The divisor truncation limit in SRT division when the residual is an estimate

1. Premises

An SRT divider produces one radix-r quotient digit per step by the recurrence

w[j+1] = r·w[j] − q[j+1]·d.

Here w is the residual, d is the divisor, normalised to 1/2 ≤ d < 1, and the digit q is an integer from −a to a. The shifted residual is written y = r·w[j]. The redundancy factor is ρ = a/(r − 1), and we take 1/2 < ρ < 1.

The digits still to come can cancel a residual of magnitude at most a·d·(1/r + 1/r² + …) = ρd, so each step has to preserve

|w| ≤ ρd.   (1)

A violation cannot be repaired later. If w = ρd + e with e > 0, the largest digit leaves r(ρd + e) − ad = ρd + re, because rρ − a = ρ. The excess thus grows by at least a factor r per step. We require the selection rule to preserve (1) for every divisor and every residual that satisfies (1), both treated as real numbers.

The selection logic knows which interval dᵢ ≤ d < dᵢ + δ holds the divisor, where dᵢ = 1/2 + iδ and i = 0, 1, 2, …. Truncating the divisor after b fractional bits gives δ = 2⁻ᵇ and 2ᵇ⁻¹ intervals. For each interval the logic stores selection constants mₖ, with k from −a + 1 to a, and picks digit k when mₖ ≤ y < mₖ₊₁. It picks a from the highest constant upward and −a below the lowest. We call a pair (i, k) a cell, so that each cell holds one constant.

The assumption examined here is that this comparison uses y at full precision, against constants that may be any real numbers.

2. The limit, and where the assumption enters

Digit k preserves (1) when |y − kd| ≤ ρd, that is, when

(k − ρ)d ≤ y ≤ (k + ρ)d.   (2)

The outer limits for the digits ±a are met automatically, since |y| ≤ rρd = (a + ρ)d. The ranges of the neighbouring digits k − 1 and k overlap between (k − ρ)d and (k − 1 + ρ)d, a band of height (2ρ − 1)d. The constant mₖ has to lie in this band for every divisor in its interval.

For k ≥ 1 both edges of the band rise with d. The lower edge is therefore most restrictive at the right end of the interval, and the upper edge at the left end:

(k − ρ)(dᵢ + δ) ≤ mₖ ≤ (k − 1 + ρ)dᵢ.   (3)

The remaining constants follow by symmetry, m₁₋ₖ = −mₖ. Because ρ < 1, the windows (3) for successive k do not overlap, so constants chosen cell by cell come out in increasing order. The width of the window is

G = (2ρ − 1)dᵢ − (k − ρ)δ.   (4)

G grows with dᵢ and falls with k. It is smallest in the cell with dᵢ = 1/2 and k = a, which we call the corner cell. Requiring G ≥ 0 there gives the divisor truncation limit

δ ≤ δ₀ = (2ρ − 1)/[2(a − ρ)].   (5)

The assumption has entered twice. The upper limit in (3) relies on a residual that compares below mₖ really being below mₖ. The condition G ≥ 0 relies on a window of any width, even zero, containing a usable constant. At δ = δ₀ the divisor uncertainty uses up the whole overlap in the corner cell and leaves nothing for uncertainty in y.

3. Dropping the assumption

Let the residual be held in carry-save form, as the sum of two two's-complement words. The selection logic truncates each word after t fractional bits and adds the two short words to obtain an estimate ŷ, keeping enough integer bits to represent it. Write u = 2⁻ᵗ for the weight of the last bit kept.

Two's-complement truncation rounds downward for either sign and removes less than u from each word. Hence

0 ≤ y − ŷ < 2u.   (6)

We take as a premise that any error in this range can accompany any estimate. The rule now picks digit k when mₖ ≤ ŷ < mₖ₊₁. Since ŷ is a multiple of u, a constant between two multiples acts like the next multiple above it. We can therefore restrict the constants to the grid of multiples of u without loss.

The smallest estimate that receives digit k is mₖ. By (6) the true residual is then at least mₖ and may equal it, so the lower limit in (3) stands. The largest estimate that receives digit k − 1 is mₖ − u. The true residual can then come arbitrarily close to mₖ − u + 2u = mₖ + u, and digit k − 1 must still be valid there. The window becomes

(k − ρ)(dᵢ + δ) ≤ mₖ ≤ (k − 1 + ρ)dᵢ − u.   (7)

An error range of 2u thus costs one u of window, because the estimates on the two sides of a constant are already one grid step apart.

The same argument at the boundary between the digits −k and 1 − k gives

−(k − 1 + ρ)dᵢ ≤ m₁₋ₖ ≤ −(k − ρ)(dᵢ + δ) − u.

The substitution m₁₋ₖ = −mₖ − u turns this into (7) and maps the grid onto itself. It is therefore enough to examine k = 1 to a.

4. The first correction

The window (7) has width G − u. Requiring this to be non-negative in the corner cell gives

δ ≤ δ₁ = δ₀ − u/(a − ρ) = δ₀(1 − ε),   (8)

where

ε = 2u/(2ρ − 1).   (9)

The parameter ε is the grid step divided by the overlap (2ρ − 1)/2 at the smallest divisor. It measures how much of that overlap the estimate takes away from the divisor.

Equation (8) repairs the first use of the assumption. The second needs a further term, because the window must also contain a grid point. Let f, with 0 ≤ f < 1, be the fractional part of (a − 1 + ρ)/(2u). The largest grid point that meets the upper limit of (7) in the corner cell is then (a − 1 + ρ)/2 − (1 + f)u. It must be no smaller than (a − ρ)(1/2 + δ), and solving for δ gives

δ ≤ δ₂ = δ₀[1 − (1 + f)ε].   (10)

This is the corrected limit. Both terms of the correction carry one power of u, so the grid term fε belongs to the same order as ε. No expansion was made, since the limits in (7) are linear in δ and u. As u tends to zero, (10) returns to (5).

The two terms have separate origins. If the residual were a single word truncated at the same position, its error would be below u, the −u in (7) would disappear, and the correction would be fε alone. The term ε is the price of the carry-save form, and fε is the price of placing the constant on a grid.

Condition (10) is necessary, but it concerns one cell. Another cell can have a wider window that happens to fall between two grid points. A sufficient condition follows from the fact that a closed interval of width u contains a grid point. If G ≥ 2u in the corner cell, the same holds in every cell, so a valid set of constants exists whenever

δ ≤ δ₃ = δ₀(1 − 2ε).   (11)

Every δ up to δ₃ works, and no δ above δ₂ does. Between the two, the question is settled by counting the grid points in each window (7). With floor and ceil denoting rounding down and up to an integer, define

n = floor[(k − 1 + ρ)dᵢ/u] − ceil[(k − ρ)(dᵢ + δ)/u].   (12)

A cell has n admissible constants when n ≥ 1 and is empty otherwise. A valid set of constants exists if and only if no cell is empty.

5. Size of the correction for radix 8 with digits −4 to 4

For a digit set with a = r/2, the overlap factor is 2ρ − 1 = 1/(r − 1). Equations (5) and (9) then reduce to δ₀ = 1/[r(r − 2)] and ε = 2(r − 1)u, so at a fixed grid step ε grows with the radix.

With r = 8 and a = 4 we have ρ = 4/7, δ₀ = 1/48 and ε = 14u. The widest power-of-two interval allowed by (5) is δ = 1/64, or b = 6. It lies 25% below δ₀, and this is the margin available to absorb the correction.

The table gives the correction and the three limits. The limits are multiplied by 64, so an entry of at least 1 means that b = 6 meets that condition.

t | ε (%) | f | (1 + f)ε (%) | 64δ₁ | 64δ₂ | 64δ₃
4 | 87.5 | 4/7 | 137.5 | 0.167 | -0.500 | -1.000
5 | 43.8 | 1/7 | 50.0 | 0.750 | 0.667 | 0.167
6 | 21.9 | 2/7 | 28.1 | 1.042 | 0.958 | 0.750
7 | 10.9 | 4/7 | 17.2 | 1.188 | 1.104 | 1.042

At t = 4 the limit δ₂ is negative, so no divisor resolution is fine enough. For smaller t, ε itself exceeds 1. The estimate therefore needs at least five fractional bits, and at t = 5 the correction halves the limit.

At t = 6 the term ε alone, 21.9%, fits inside the margin. The full correction, 28.1%, does not, so the grid term is what rules out b = 6. At t = 7 even 2ε, which is 21.9%, fits inside the margin, and (11) guarantees that b = 6 works.

The number t of fractional bits in the estimate is varied in the figure at fixed r = 8 and a = 4, with the limits scaled as in the table, δ₁ and δ₃ drawn as continuous curves and δ₂ marked at whole values of t. All three rise towards δ₀ as the estimate becomes finer, and δ₂ stays between the other two. The line for b = 6 passes between δ₂ and δ₁ at t = 6 and lies below all three limits from t = 7 onward.

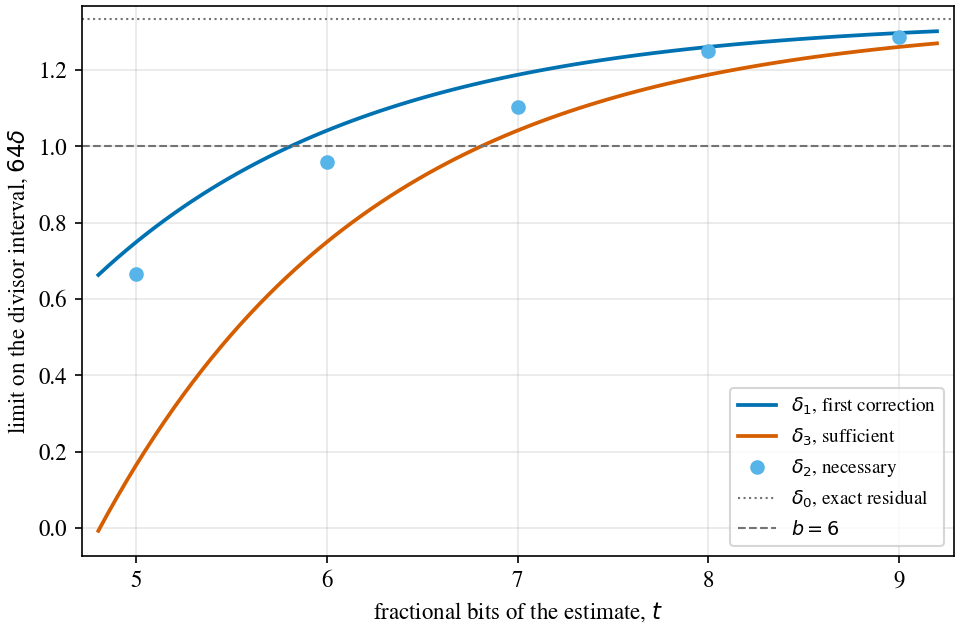

6. The failure at b = t = 6

In the corner cell, 1/2 ≤ d < 33/64, the window (7) reads

113.14 ≤ m₄/u ≤ 113.29.

It has positive width but contains no integer. To see the consequence, take the estimate ŷ = 113u and two operand pairs that both produce it in this divisor interval.

In the first pair, y = ŷ and d = 33/64 − 2⁻¹². Digit 4 leaves the next residual at -1.0047 times ρd, which violates (1) on the negative side. This pair needs a digit of 3 or less.

In the second pair, y = ŷ + 3u/2 and d = 1/2. Digit 3 leaves the next residual at 1.0117 times ρd, which violates (1) on the positive side. This pair needs digit 4.

The selection logic sees the same input bits in both cases, so no table entry serves both, although this design satisfies (5) and (8).

7. Consequence for the word lengths

We have found that b ≥ 6 and t ≥ 5 are necessary. Evaluating (12) in all cells with k = 1 to 4 gives the following counts for the pairs with b + t ≤ 13.

b | t | cells | empty cells
6 | 5 | 128 | 18
6 | 6 | 128 | 2
7 | 5 | 256 | 5
6 | 7 | 128 | 0
7 | 6 | 256 | 0
8 | 5 | 512 | 0

The pair b = 7, t = 5 satisfies (10) and still fails, in cells other than the corner. The pair b = 8, t = 5 violates (11) and still works. Both lie between δ₃ and δ₂, where the count decides.

All three pairs with b + t ≤ 12 fail, and all three with b + t = 13 work. The shifted residual ranges up to rρ = 32/7 in magnitude, so the estimate needs four integer bits including the sign. The divisor supplies b − 1 bits, since its first fractional bit is fixed at 1. A selection table addressed directly by these bits therefore has b + t + 3 inputs, with a minimum of 16.

Under the premises used, namely uniform divisor intervals starting at 1/2, a carry-save estimate with the full error range (6), and the bound (1) enforced for every admissible residual, the six fractional divisor bits that (5) allows require an estimate 11 bits wide. Seven divisor bits reduce that width to 10 bits, and eight reduce it to 9 bits, beyond which further divisor bits bring no reduction.